# Reading a resistance curve from failure loads of torn copper foil

The resistance of a foil to tearing can be inferred from the stresses at which cracked sheets fail, without following the crack. The tangency condition for instability makes this possible. It also makes the crack length at failure hard to read directly.

## Premises and data

Each sheet carries a central through-crack of initial half length $a_0$ and is pulled by a remote stress $\sigma$ normal to the crack. The model assumes the following:

- The sheet is wide compared with the crack, stays flat and is in plane stress. Yielding is confined to a zone small compared with the crack.
- The crack grows symmetrically, by $x=\Delta a$ at each tip. The energy release rate per tip is $G=\pi\sigma^2(a_0+x)/E$, with $E$ Young's modulus.
- The resistance is $R=R_1(x/\ell)^n$ with $0<n<1$, the same for all sheets. Here $\ell=$ 1 mm is a chosen reference length and $R_1$ is the resistance at $x=\ell$. In the form $R=C\,x^n$ this means $C=R_1/\ell^n$.
- Loading is load-controlled: $\sigma$ does not drop when the crack advances.

The readings below were made up for this exercise and rounded as data are.

| Sheet | $a_0$ (mm) | Failure stress $\sigma_c$ (MPa) |
|---|---|---|
| 1 | 5 | 151 |
| 2 | 10 | 119 |
| 3 | 20 | 96.5 |
| 4 | 40 | 76.0 |

Each stress has an independent relative standard error $s=$ 1 %; the initial lengths are taken as exact. For sheet 3 there is also a last image before failure, taken at 99.8 % of the failure load. It shows an extension of 8.8 mm per tip, with a standard error of 0.3 mm.

**Task:** find $n$ and $R_1$ with their errors, and decide whether the image agrees with them.

## From tangency to failure stress

During slow growth $G=R$, so the stress that holds the crack at extension $x$ obeys

$$\sigma^2=\frac{E R_1}{\pi \ell^n}\,\frac{x^n}{a_0+x},\qquad \frac{d\ln\sigma^2}{dx}=\frac{n}{x}-\frac{1}{a_0+x}.$$

The derivative is positive for small $x$ and changes sign once, at

$$x_c=\frac{n\,a_0}{1-n},\qquad a_c=a_0+x_c=\frac{a_0}{1-n}.$$

Up to $x_c$, further growth needs more stress, so growth is stable. Beyond $x_c$ it needs less. With the load held at its maximum, $G$ then exceeds $R$ and the crack runs. At $x_c$ the curves $G$ and $R$ have equal values and equal slopes, which is the tangency condition.

Inserting $x_c$ gives the failure stress:

$$\sigma_c^2=\frac{E R_1}{\pi\ell^n}\,n^n(1-n)^{1-n}\,a_0^{\,n-1}.$$

A plot of $\ln\sigma_c$ against $\ln a_0$ is therefore a straight line of slope $m=(n-1)/2$.

## Inferring the exponent

Let $t_i=\ln(a_{0,i}/\mathrm{mm})$ and $y_i=\ln(\sigma_{c,i}/\mathrm{MPa})$, with means $\bar t$ and $\bar y$. Equal relative errors in stress are equal absolute errors in $y$, so unweighted least squares applies:

$$m=\frac{\sum_i(t_i-\bar t)\,y_i}{S},\qquad S=\sum_i(t_i-\bar t)^2,\qquad n=1+2m.$$

The slope is linear in the $y_i$. Adding the independent errors in quadrature gives

$$s_m=\frac{s}{\sqrt S},\qquad s_n=\frac{2s}{\sqrt S}.$$

The data give $m=$ −0.327 and **$n=$ 0.345 ± 0.013**. The scatter about the line, $\sqrt{\sum r_i^2/2}$ with residuals $r_i$ and two degrees of freedom, is 0.91 %. This is below the stated error of a single stress.

Young's modulus has not entered. A common scale error in all stresses would also leave $n$ unchanged, because it shifts every $y_i$ equally.

## Inferring the resistance

Define $\bar a=e^{\bar t}$ mm and $\bar\sigma=e^{\bar y}$ MPa, the geometric means. The fitted line passes through this point, so

$$R_1=\frac{\pi\bar\sigma^2\bar a}{E}\,\frac{(\ell/\bar a)^n}{n^n(1-n)^{1-n}}.$$

Here $E$ is needed. The foil is modelled as a randomly oriented polycrystal with the elastic constants of bulk copper at room temperature: $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa (compiled values, Blaschke). The bulk modulus is $\kappa=(C_{11}+2C_{12})/3$, and the Voigt and Reuss bounds on the shear modulus are

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

Hill's average $\mu=(\mu_V+\mu_R)/2$ and $E=9\kappa\mu/(3\kappa+\mu)$ give $E=$ 128 GPa. The bounds give 110 GPa and 145 GPa.

With Hill's value, **$R_1=$ 3.05 kJ/m²**.

For the error at fixed $E$, differentiate $\ln R_1$:

$$\delta\ln R_1=2\,\delta\bar y-\ln\!\left(\frac{\bar x_c}{\ell}\right)\delta n,\qquad \bar x_c=\frac{n\bar a}{1-n}.$$

The errors of $\bar y$ and $m$ are uncorrelated, because their covariance is proportional to $\sum_i(t_i-\bar t)=0$. With four sheets, $\bar y$ has standard error $s/2$, hence

$$s_{\ln R_1}=\sqrt{s^2+s_n^2\ln^2(\bar x_c/\ell)}.$$

This is 2.8 %. The logarithm is a lever arm: the data fix the resistance best near $\bar x_c=$ 7.46 mm, and $R_1$ is an extrapolation from there to 1 mm.

The modulus matters more. Since $R_1\propto1/E$, the two bounds shift $R_1$ to 2.68 and 3.55 kJ/m². Each shift is larger than the statistical error.

## Does the last image agree?

Suppose the image is mistaken for the tangency point. Then $n=x/(a_0+x)$, with error $s_n'=a_0s_x/(a_0+x)^2$, and sheet 3 yields 0.306 ± 0.0072. This lies below the value from the stresses by more than twice the combined standard error.

The conflict comes from the missing bit of load. Write $x=x_c(1+v)$ and let $f=\sigma/\sigma_c$ be the load fraction. The equilibrium relation becomes

$$2\ln f=n\ln(1+v)-\ln(1+nv)=-\frac{n(1-n)}{2}v^2+O(v^3).$$

The linear term vanishes because of tangency. For a small load deficit $\varepsilon=1-f$, the extension therefore falls short by the fraction

$$-v\simeq\sqrt{\frac{4\varepsilon}{n(1-n)}}.$$

A square root turns a small deficit in load into a much larger one in extension. For the image, $\varepsilon$ is 0.20 %. Solving the full relation on the stable side, $v<0$, gives a shortfall of 17.3 %.

The stress fit puts the tangency of sheet 3 at $x_c=$ 10.5 mm, and hence predicts 8.72 mm in the image. The reading of 8.8 mm differs from this by less than its own standard error. The image and the failure stresses agree.

The load fraction $\sigma/\sigma_c$ needed for equilibrium in sheet 3 is plotted against the extension $x$, with $a_0=$ 20 mm and the fitted $n=$ 0.345 held fixed. The curve is so flat near its maximum at $x_c$ that, on the stable side, it crosses the line at 99.8 % well before $x_c$. The image lies close to this crossing.

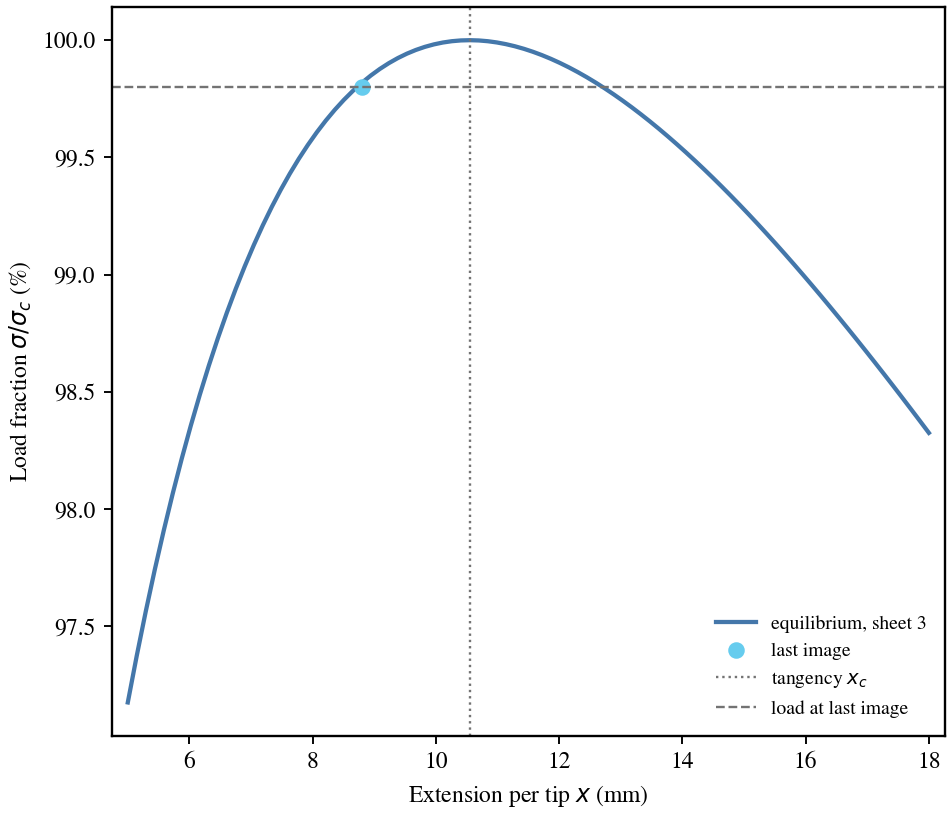

## Using the result on another sheet

For a new initial half length $a$, the fit predicts

$$\sigma_c(a)=\bar\sigma\left(\frac{\bar a}{a}\right)^{(1-n)/2},\qquad s_{\ln\sigma_c}=\sqrt{\frac{s^2}{4}+\frac{s_n^2}{4}\ln^2\frac{a}{\bar a}}.$$

For $a=$ 30 mm this is 83.8 MPa, with a standard error of 0.70 % for the fitted line. The uncertain modulus drops out, because the failure stress depends on the product $ER_1$, which the stresses fix directly.